**Claim.** *Once a hybrid functional makes the filled defect level's eigenvalue equal to the vertical electron-addition energy, the level no longer depends on its occupation.*

Curve A meets that condition: at $f=1$ it ends on the zero line. Follow it back to $f=0$.

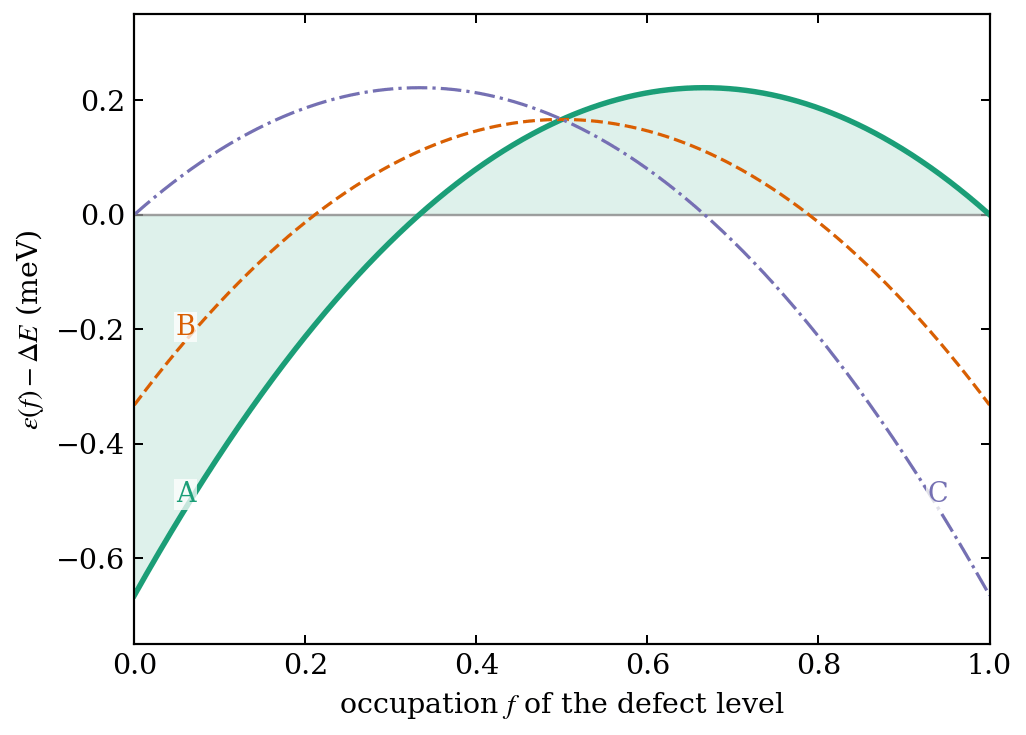

Here $\varepsilon(f)$ is the defect eigenvalue and $\Delta E=E(1)-E(0)$, with the nuclei fixed. The curves are parabolas whose common curvature comes from a self-consistent calculation on a 27-site model cluster, which represents no particular material. They differ only in the fraction $\alpha$ of exact exchange.

Since $dE/df=\varepsilon(f)$, the average of $\varepsilon$ over the filling is $\Delta E$. The two teal areas must therefore cancel, which a varying level can manage while ending exactly at its own average. It has to turn over to do so; for a monotonic level, the claim would hold.

The shape of A also reveals how far the functional is from being able to flatten the level. Lay a straightedge between A's two ends and read the vertical gap up to the curve at $f=0.5$. This gap is the bow $b$. For a parabola that ends at its own average, the total rise from $f=0$ to $f=1$ must be $4b/3$, so three quarters of the depth of A's left end gives a second reading of $b$. The two should agree.

Now compare B, whose ends are level. Going from B to A tilts the curve about its midpoint and leaves the bow in place. In the cluster, the end-to-end rise changes by $-2.73$ eV per unit of $\alpha$, so the tilt corresponds to

$$\alpha_A-\alpha_B\simeq-\frac{4b}{3\,(2.73\ \text{eV})}.$$

With $b$ from the straightedge, this is about $-0.00024$. Direct searches for the two conditions give $\alpha_A=0.62353$ and $\alpha_B=0.62377$, the same separation. C, which satisfies the condition at the empty end, lies equally far on the other side of B.

**What remains of the claim.** The equality fixes the tilt relative to the bow, but it doesn't remove the bow. Here the remaining variation is below a millielectronvolt and harmless for choosing $\alpha$. With a local exchange energy proportional to $n^{4/3}$ instead of $n^2$, where $n$ is the site occupation, the same cluster satisfies the same equality while its level varies by 130 meV. A calculation at half filling, added to the two ends, exposes the difference.